# How much correlation is counted twice if I add the Kohn–Sham correlation energy to a CAS energy?

## Question

I want to describe N$_2$ by a complete-active-space wavefunction, CAS(6,6), with six electrons in the three bonding and three antibonding orbitals of the triple bond, and to take the remaining correlation energy from a density functional. Suppose I had the Kohn–Sham correlation functional $E_c^{\rm KS}[n]$ without any approximation. Could I simply add it? If not, which functional should be added, how is it related to $E_c^{\rm KS}$, and what happens to it as the active space grows? I would like a derivation, and a formula for the amount that is counted twice.

## Answer

The functional to add is the complement $F[n]-F_{\rm CAS}[n]$. Here $F$ and $F_{\rm CAS}$ are the lowest values of the kinetic plus interaction energy at the density $n$, among all wavefunctions and among CAS wavefunctions respectively. The complement lies between $E_c^{\rm KS}[n]$ and zero, and it cannot decrease when the active space is enlarged. If you add $E_c^{\rm KS}$ in its place, the energy at that density comes out too low by

$$D[n]=\langle\Phi_n|\hat T+\hat W|\Phi_n\rangle-F_{\rm CAS}[n]\ge 0,$$

where $\Phi_n$ is the Kohn–Sham determinant. The proofs rest on the fact that a minimum over a set cannot lie above the minimum over a subset.

### 1. Premises and notation

**P1.** There is an even number $N$ of electrons, the nuclei are fixed, and wavefunctions are normalised and antisymmetric. The Hamiltonian is $\hat H=\hat T+\hat W+\hat V$, with kinetic energy $\hat T$, electron interaction $\hat W$ and an external potential for which

$$\langle\Psi|\hat V|\Psi\rangle=(v,n_\Psi)\equiv\int v(\mathbf r)\,n_\Psi(\mathbf r)\,d^3r .$$

A model with finitely many orbitals is also admitted. There $n$ is a list of occupation numbers and $(v,n)$ is a sum.

**P2.** Every minimum written below is attained. The ground state of $\hat H$ has energy $E_0$ and density $n_0$.

**P3.** Each density considered, $n_0$ included, belongs to a closed-shell determinant $\Phi_n$ that is the nondegenerate ground state of $\hat T+\hat V_s$ for some potential $v_s$. Minimisations over $n$ run over such densities.

Write $\Psi\to n$ if $\Psi$ has the density $n$. Levy's constrained search defines

$$F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat W|\Psi\rangle,\qquad E_v[n]=F[n]+(v,n). \tag{1}$$

The number $E_v[n]$ is the expectation value of $\hat H$ in the minimising state, so the variational principle puts it at or above $E_0$. At $n_0$ the ground state is itself a candidate in the search. Hence

$$E_v[n]\ge E_0,\qquad E_v[n_0]=E_0. \tag{2}$$

By P3, $\Phi_n$ minimises the expectation value of $\hat T+\hat V_s$. Among states of density $n$ the potential term is the constant $(v_s,n)$, so

$$T_s[n]\equiv\langle\Phi_n|\hat T|\Phi_n\rangle\le\langle\Psi|\hat T|\Psi\rangle\quad\text{for all }\Psi\to n. \tag{3}$$

The Hartree and exchange energies together are $E_H+E_x=\langle\Phi_n|\hat W|\Phi_n\rangle$. The Kohn–Sham correlation energy is defined as the rest of $F$:

$$F_{\rm KS}[n]\equiv\langle\Phi_n|\hat T+\hat W|\Phi_n\rangle=T_s+E_H+E_x,\qquad E_c^{\rm KS}[n]=F[n]-F_{\rm KS}[n]. \tag{4}$$

### 2. The CAS search

Label an active space by $A=(m,M)$, with $m$ even and $M\ge m/2$. A CAS$(m,M)$ wavefunction is built from orthonormal spatial orbitals. Of these, $(N-m)/2$ are inactive and are doubly occupied in every determinant. The other $m$ electrons are distributed over $M$ active orbitals, and the resulting determinants are combined with arbitrary coefficients.

The definition also needs a rule for choosing the orbitals. I treat two conventions.

- **Free orbitals.** The orbitals are varied together with the coefficients.
- **Kohn–Sham orbitals.** The orbitals are the eigenfunctions of the Kohn–Sham Hamiltonian of $n$, ordered by energy, with a fixed order among degenerate ones. The lowest $(N-m)/2$ are inactive and the next $M$ are active.

In either convention let $S_A(n)$ be the set of CAS wavefunctions that have the density $n$. The CAS functional, written $F_A$ from here on to show the space, and its complement are

$$F_A[n]=\min_{\Psi\in S_A(n)}\langle\Psi|\hat T+\hat W|\Psi\rangle,\qquad E_c^{A}[n]=F[n]-F_A[n]. \tag{5}$$

Neither contains the external potential. The sets $S_A(n)$ have two properties.

**Lemma 1.** $\Phi_n\in S_A(n)$ for every $A$.

*Proof.* Take the lowest $(N-m)/2$ occupied orbitals of $\Phi_n$ as inactive. Put its other $m/2$ occupied orbitals in the active set, which is possible because $M\ge m/2$, and complete that set with the next Kohn–Sham orbitals. Give the coefficient 1 to the determinant $\Phi_n$ and 0 to all others. Both conventions allow this choice, and the density is $n$. $\square$

In particular the search in (5) is not empty.

Say that $B=(m',M')$ contains $A=(m,M)$, written $A\subseteq B$, if

$$m'\ge m\qquad\text{and}\qquad M'-\tfrac12m'\ge M-\tfrac12m .$$

**Lemma 2.** If $A\subseteq B$, then $S_A(n)\subseteq S_B(n)$.

*Proof.* Take $\Psi\in S_A(n)$ and put $j=(m'-m)/2$. Relabel the last $j$ inactive orbitals as active, keeping them doubly occupied in every determinant. Then add $M'-M-j$ further orbitals to the active set and leave them empty. The second condition says that this number is not negative. The wavefunction and its density are unchanged, and it now has the form required for $B$. $\square$

### 3. The complement gives the ground-state energy

Consider the energy expression $\langle\Psi|\hat H|\Psi\rangle+E_c^A[n_\Psi]$ for CAS wavefunctions, and minimise it in two stages. At fixed $n$ both $(v,n)$ and $E_c^A[n]$ are constants, so

$$\min_{\Psi\in S_A(n)}\Big\{\langle\Psi|\hat H|\Psi\rangle+E_c^A[n]\Big\}=F_A[n]+(v,n)+F[n]-F_A[n]=E_v[n].$$

Minimising over $n$ and using (2) gives

$$E_0=\min_n\;\min_{\Psi\in S_A(n)}\Big\{\langle\Psi|\hat H|\Psi\rangle+E_c^A[n]\Big\}. \tag{6}$$

The minimum is reached at $n_0$, where Lemma 1 guarantees that there are CAS wavefunctions to search over. Thus every active space yields $E_0$ and a ground-state density when it is paired with its own complement.

The complement is also unique in the following sense. If a functional $G$ satisfies $F_A[n]+G[n]+(v,n)=E_v[n]$ at every density, then $G=F-F_A$ by (1).

### 4. Bounds and monotonicity

Let $A\subseteq B$. The two lemmas give a chain of sets,

$$\{\Phi_n\}\subseteq S_A(n)\subseteq S_B(n)\subseteq\{\Psi:\Psi\to n\}.$$

The same quantity $\langle\hat T+\hat W\rangle$ is minimised over each of them, so the minima come in the opposite order:

$$F_{\rm KS}[n]\ge F_A[n]\ge F_B[n]\ge F[n]. \tag{7}$$

Subtract each member from $F[n]$. This reverses the inequalities, and with (4) and (5) it gives

$$\boxed{\,E_c^{\rm KS}[n]\le E_c^{A}[n]\le E_c^{B}[n]\le 0\,}\qquad(A\subseteq B). \tag{8}$$

All members of (8) are taken at the same density and in the same orbital convention.

For nested spaces $A_1\subseteq A_2\subseteq\dots$ the complements form a nondecreasing sequence bounded above by zero, so they converge. **The limit is zero if and only if there are states $\Psi_k\in S_{A_k}(n)$ with $\langle\Psi_k|\hat T+\hat W|\Psi_k\rangle\to F[n]$.** If such states exist, then

$$F[n]\le F_{A_k}[n]\le\langle\Psi_k|\hat T+\hat W|\Psi_k\rangle$$

forces $F_{A_k}\to F$. Conversely, if $F_{A_k}\to F$, the minimisers in (5) are such states.

In a model with $L$ spatial orbitals the space $(N,L)$ is full configuration interaction and contains every wavefunction. Along any chain that ends there, the complement rises monotonically to zero in finitely many steps. Nesting by itself does not imply a zero limit: section 7 contains a chain that keeps one orbital inactive and stops below zero.

### 5. The double counting at fixed density

Now add the Kohn–Sham correlation energy to $F_A$ in place of the complement. By (4),

$$F_A[n]+E_c^{\rm KS}[n]=F_A[n]+F[n]-F_{\rm KS}[n]=F[n]-D_A[n], \tag{9}$$

where

$$\boxed{\,D_A[n]=\langle\Phi_n|\hat T+\hat W|\Phi_n\rangle-F_A[n]=E_c^A[n]-E_c^{\rm KS}[n]\,} \tag{10}$$

Since both correlation energies are nonpositive, (10) can be written as

$$|E_c^{\rm KS}|=D_A+|E_c^A|. \tag{11}$$

The Kohn–Sham correlation energy therefore splits into two nonnegative parts. The part $D_A$ is the energy that the CAS search has already gained relative to the Kohn–Sham determinant, and $|E_c^A|$ is what remains. Adding all of $E_c^{\rm KS}$ counts the first part a second time. Four consequences follow.

**The double counting cannot shrink as the space grows.** From (8) and (10),

$$0\le D_A[n]\le D_B[n]\le|E_c^{\rm KS}[n]|\qquad(A\subseteq B). \tag{12}$$

It vanishes if and only if $\Phi_n$ is itself a minimiser in (5). For full configuration interaction it equals the whole of $|E_c^{\rm KS}|$.

**Adding $E_c^{\rm KS}$ can be worse than adding nothing.** With no functional, $F_A$ lies above $F$ by $|E_c^A|$. With $E_c^{\rm KS}$ added, the sum lies below $F$ by $D_A$. By (11), the second error is the larger one precisely when $D_A>\tfrac12|E_c^{\rm KS}|$.

**It has a kinetic and an interaction part.** Let $\Psi_A$ be the minimiser in (5). Then

$$D_A=\delta W-\delta T, \tag{13}$$

with

$$\delta W=E_H+E_x-\langle\Psi_A|\hat W|\Psi_A\rangle,\qquad \delta T=\langle\Psi_A|\hat T|\Psi_A\rangle-T_s .$$

By (3), $\delta T\ge0$, so $\delta W\ge D_A$. The CAS wavefunction lowers the interaction energy by at least $D_A$ and pays the excess in kinetic energy.

**Freeing the orbitals cannot reduce it.** The set $S_A(n)$ built on Kohn–Sham orbitals is a subset of the one built on free orbitals. Freeing the orbitals therefore cannot raise $F_A$, and

$$D_A^{\text{KS orbitals}}[n]\le D_A^{\text{free}}[n]\le|E_c^{\rm KS}[n]|. \tag{14}$$

### 6. The effect on total energies

**Self-consistent use.** Suppose the expression with the wrong functional is minimised over densities. By (9), the result is

$$\tilde E_A=\min_n\big\{E_v[n]-D_A[n]\big\}.$$

Call the minimising density $\tilde n$. Using $n_0$ as a trial density gives $\tilde E_A\le E_0-D_A[n_0]$. Using $E_v[\tilde n]\ge E_0$ gives $\tilde E_A\ge E_0-D_A[\tilde n]$. Together,

$$D_A[n_0]\le E_0-\tilde E_A\le D_A[\tilde n]. \tag{15}$$

Relaxing the density thus leaves an error of at least $D_A[n_0]$. Moreover, $D_B\ge D_A$ at every density implies $\tilde E_B\le\tilde E_A$, so a larger active space cannot bring this energy closer to $E_0$.

**Use after a CASSCF calculation.** Take free orbitals, and let $E_{\rm CAS}$ be the global minimum of $\langle\hat H\rangle$ over CAS wavefunctions. Let its density $n_C$ satisfy P3. The minimising wavefunction also minimises $\langle\hat T+\hat W\rangle$ within $S_A(n_C)$, since a better state of the same density would have a lower total energy. Hence

$$E_{\rm CAS}=F_A[n_C]+(v,n_C)\le F_A[n]+(v,n)\quad\text{for every }n. \tag{16}$$

Adding $E_c^{\rm KS}[n_C]$ and using (9) gives

$$E_{\rm CAS}+E_c^{\rm KS}[n_C]-E_0=\big(E_v[n_C]-E_0\big)-D_A[n_C].$$

The bracket is the nonnegative error caused by using $n_C$ in place of $n_0$, and the double counting enters with the opposite sign.

To bound that double counting, add and subtract $(v,n_C)$ in (10). The determinant $\Phi_{n_C}$ is a trial function for the restricted Hartree–Fock problem, whose minimum is $E_{\rm RHF}$, so

$$D_A[n_C]=\langle\Phi_{n_C}|\hat H|\Phi_{n_C}\rangle-E_{\rm CAS}\ge E_{\rm RHF}-E_{\rm CAS}. \tag{17}$$

At least the whole energy gained in going from Hartree–Fock to CASSCF is counted twice.

The complement can be compared with total energies in the same way. At $n_0$ it equals $E_0-F_A[n_0]-(v,n_0)$, which is at most $E_0-E_{\rm CAS}$ by (16). At $n_C$ it equals $E_v[n_C]-E_{\rm CAS}$, which is at least $E_0-E_{\rm CAS}$ by (2). Therefore

$$E_c^A[n_0]\le E_0-E_{\rm CAS}\le E_c^A[n_C]. \tag{18}$$

### 7. Illustration: a model of N$_2$ with CAS(6,6)

**The model.** Represent the triple bond by three independent bonds, one $\sigma$ and two $\pi$, and leave out the other electrons. Each bond holds two electrons, and all searches are restricted to such states, which preserves the inclusions of section 4. In each bond, atom $i=1,2$ carries a valence orbital $a_i$ and an outer orbital $b_i$, all orthonormal. This makes six electrons in twelve orbitals. For one bond,

$$\hat T=-t\sum_s\big(a_{1s}^\dagger a_{2s}+a_{2s}^\dagger a_{1s}\big)+\Delta\sum_{i,s}b_{is}^\dagger b_{is},$$

$$\hat W=\sum_i\Big[\tfrac12U\hat N_i(\hat N_i-1)+K\big(a_{i\uparrow}^\dagger a_{i\downarrow}^\dagger b_{i\downarrow}b_{i\uparrow}+\text{h.c.}\big)\Big].$$

Here $s$ is the spin and $\hat N_i$ counts the electrons of that bond on atom $i$. The hopping $t$, the outer level $\Delta$, the repulsion $U$ and the pair transfer $K$ are assumed parameters, with $\Delta>t_\sigma>t_\pi>0$ and $0<K<U$. The two-electron eigenvalues of $\hat W$ are $0$, $U$ and $U\pm K$, so $\hat W\ge0$.

The density is the list of the $\langle\hat N_i\rangle$ for the three bonds. The atoms are equivalent, so take $v=0$ and consider the density with one electron per atom in each bond.

**The Kohn–Sham determinant.** With $v_s=0$ each bond has a bonding orbital $(a_1+a_2)/\sqrt2$ at $-t$, an antibonding orbital at $+t$ and two outer orbitals at $\Delta$. Filling the three bonding orbitals gives the required density, so this determinant is $\Phi_n$. I use the Kohn–Sham orbital convention, with the outer $\pi$ orbitals ordered before the outer $\sigma$ orbitals. CAS(6,6) then consists of the three bonding and three antibonding orbitals.

**Reduction to three states.** For one bond define the singlets with spatial parts

$$C=\frac{a_1a_2+a_2a_1}{\sqrt2},\qquad I=\frac{a_1a_1+a_2a_2}{\sqrt2},\qquad J=\frac{b_1b_1+b_2b_2}{\sqrt2},$$

where the first factor in each product refers to the first electron. The operators act as $\hat TC=-2tI$, $\hat TI=-2tC$, $\hat TJ=2\Delta J$, and $\hat WC=0$, $\hat WI=UI+KJ$, $\hat WJ=KI+UJ$. The three states thus span an invariant subspace, in which

$$\hat T+\hat W=\begin{pmatrix}0&-2t&0\\-2t&U&K\\0&K&U+2\Delta\end{pmatrix}. \tag{19}$$

The doubly occupied bonding orbital is $(C+I)/\sqrt2$. Since $\Delta>t$, it is the single two-electron eigenstate of $\hat T$ with a negative eigenvalue. On all states orthogonal to it, $\hat T\ge0$ and hence $\hat T+\hat W\ge0$. It follows that $\hat T+\hat W$ has at most one negative eigenvalue, and that its eigenvector lies in the subspace of (19). The same argument applies within the valence orbitals, where the subspace is spanned by $C$ and $I$.

Every combination of $C$, $I$ and $J$ is symmetric under exchange of the atoms and has one electron per atom. The unconstrained minimisers therefore already satisfy the density constraint, and this density is $n_0$. Because the bonds are independent, each $F_A$ used below is a sum of three bond energies of the following kinds.

**Inactive bond.** The expectation value of (19) in $(C+I)/\sqrt2$ is

$$e_{\rm KS}=\tfrac12U-2t.$$

**Bonding and antibonding orbitals active.** The upper left $2\times2$ block of (19) gives $e(e-U)=4t^2$, whose lower root is negative:

$$e_{\rm CAS}=\tfrac12U-r,\qquad r=\sqrt{\tfrac14U^2+4t^2}.$$

**All four orbitals active.** The energy $e_{\rm full}\le e_{\rm CAS}$ is the negative root of the characteristic equation of (19),

$$e\big[(U-e)(U+2\Delta-e)-K^2\big]+4t^2(U+2\Delta-e)=0. \tag{20}$$

**The double counting.** Each bond contributes $e_{\rm KS}-e_{\rm CAS}=r-2t$ to (10), so

$$D_{(6,6)}=\Big(\sqrt{\tfrac14U^2+4t_\sigma^2}-2t_\sigma\Big)+2\Big(\sqrt{\tfrac14U^2+4t_\pi^2}-2t_\pi\Big). \tag{21}$$

The Hellmann–Feynman theorem gives $\langle\hat T\rangle=t\,\partial e_{\rm CAS}/\partial t=-4t^2/r$ and $\langle\hat W\rangle=U\,\partial e_{\rm CAS}/\partial U=U/2-U^2/(4r)$. Each bond therefore contributes $2t-4t^2/r$ to $\delta T$ and $U^2/(4r)$ to $\delta W$ in (13).

When both hoppings tend to zero, which is dissociation in this model, (21) tends to $3U/2$. The complement tends to zero, because $-2t\le e_{\rm full}\le e_{\rm CAS}<0$. In that limit the whole Kohn–Sham correlation energy is counted twice.

**Numbers.** Take the assumed values $t_\sigma$ = 5 eV, $t_\pi$ = 3 eV, $U$ = 10 eV, $K$ = 5 eV and $\Delta$ = 10 eV. The results are those of this model and are not data for the real molecule. The bond energies are:

| Bond | $e_{\rm KS}$ (eV) | $e_{\rm CAS}$ (eV) | $e_{\rm full}$ (eV) |
|---|---|---|---|
| $\sigma$ | -5.000 | -6.180 | -6.375 |
| each $\pi$ | -1.000 | -2.810 | -2.952 |

Summing them along a nested chain gives:

| $A$ | Active orbitals | $F_A$ (eV) | $E_c^A$ (eV) | $D_A$ (eV) |
|---|---|---|---|---|
| (0,0) | none | -7.000 | -5.279 | 0 |
| (4,4) | valence $\pi$ | -10.620 | -1.659 | 3.620 |
| (6,6) | all valence | -11.801 | -0.478 | 4.801 |
| (6,10) | valence and outer $\pi$ | -12.085 | -0.194 | 5.085 |
| (6,12) | all | -12.279 | 0 | 5.279 |

The first row contains $F_{\rm KS}$ and $E_c^{\rm KS}$, and the last contains $F=E_0$. Down the table the complement rises to zero and the double counting rises to $|E_c^{\rm KS}|$, as (8) and (12) require. The chain $(0,0)\subseteq(4,4)\subseteq(4,11)$ also ends with all twelve orbitals in use, but it keeps the bonding $\sigma$ orbital inactive. Its complement stops at $e_{\rm full}-e_{\rm KS}$ of the $\sigma$ bond, which is -1.375 eV.

For CAS(6,6), the wavefunction lowers the interaction energy by $\delta W$ = 8.638 eV at a kinetic cost of $\delta T$ = 3.837 eV. The difference, $D_{(6,6)}$ = 4.801 eV, is 91% of $|E_c^{\rm KS}|$. By (14), free orbitals would give a value between this one and 5.279 eV.

Adding the complement, -0.478 eV, to the CAS(6,6) energy of -11.801 eV gives the model's ground-state energy, -12.279 eV. Adding $E_c^{\rm KS}$ = -5.279 eV gives -17.080 eV. That is too low by 4.801 eV, an error 10.0 times as large as the one made by adding no functional at all.

How does the amount counted twice change as the bond is stretched? The figure shows $|E_c^{\rm KS}|$ and its two parts, $D_{(6,6)}$ and $|E_c^{(6,6)}|$, when both hoppings are multiplied by a factor $\lambda$ at fixed $U$ = 10 eV, $K$ = 5 eV and $\Delta$ = 10 eV, so that $\lambda=1$ gives the values in the tables. The double counting is the larger part over the whole range, and towards dissociation, $\lambda\to0$, it merges with $|E_c^{\rm KS}|$ at $3U/2$ = 15 eV while the complement vanishes.

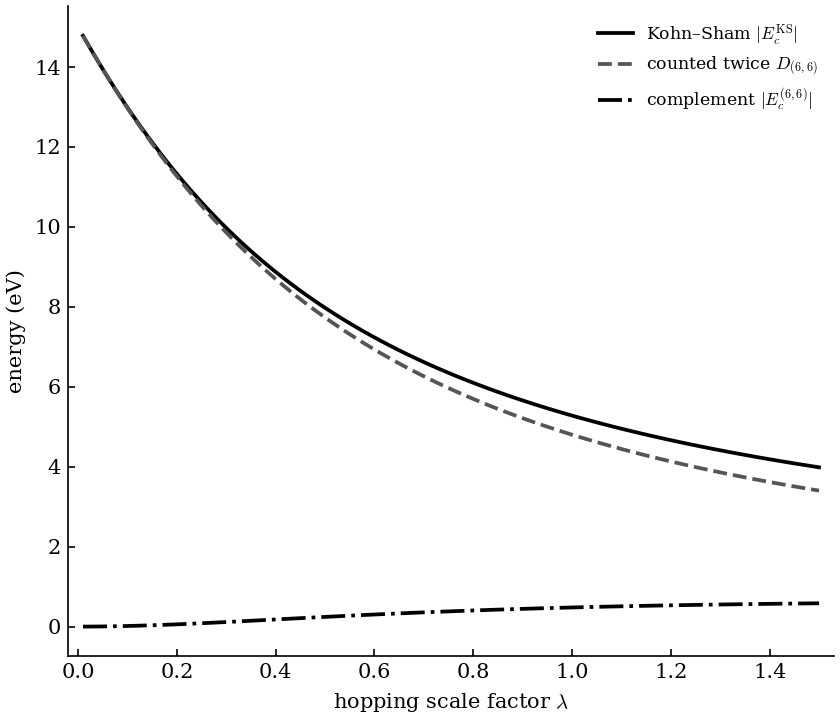

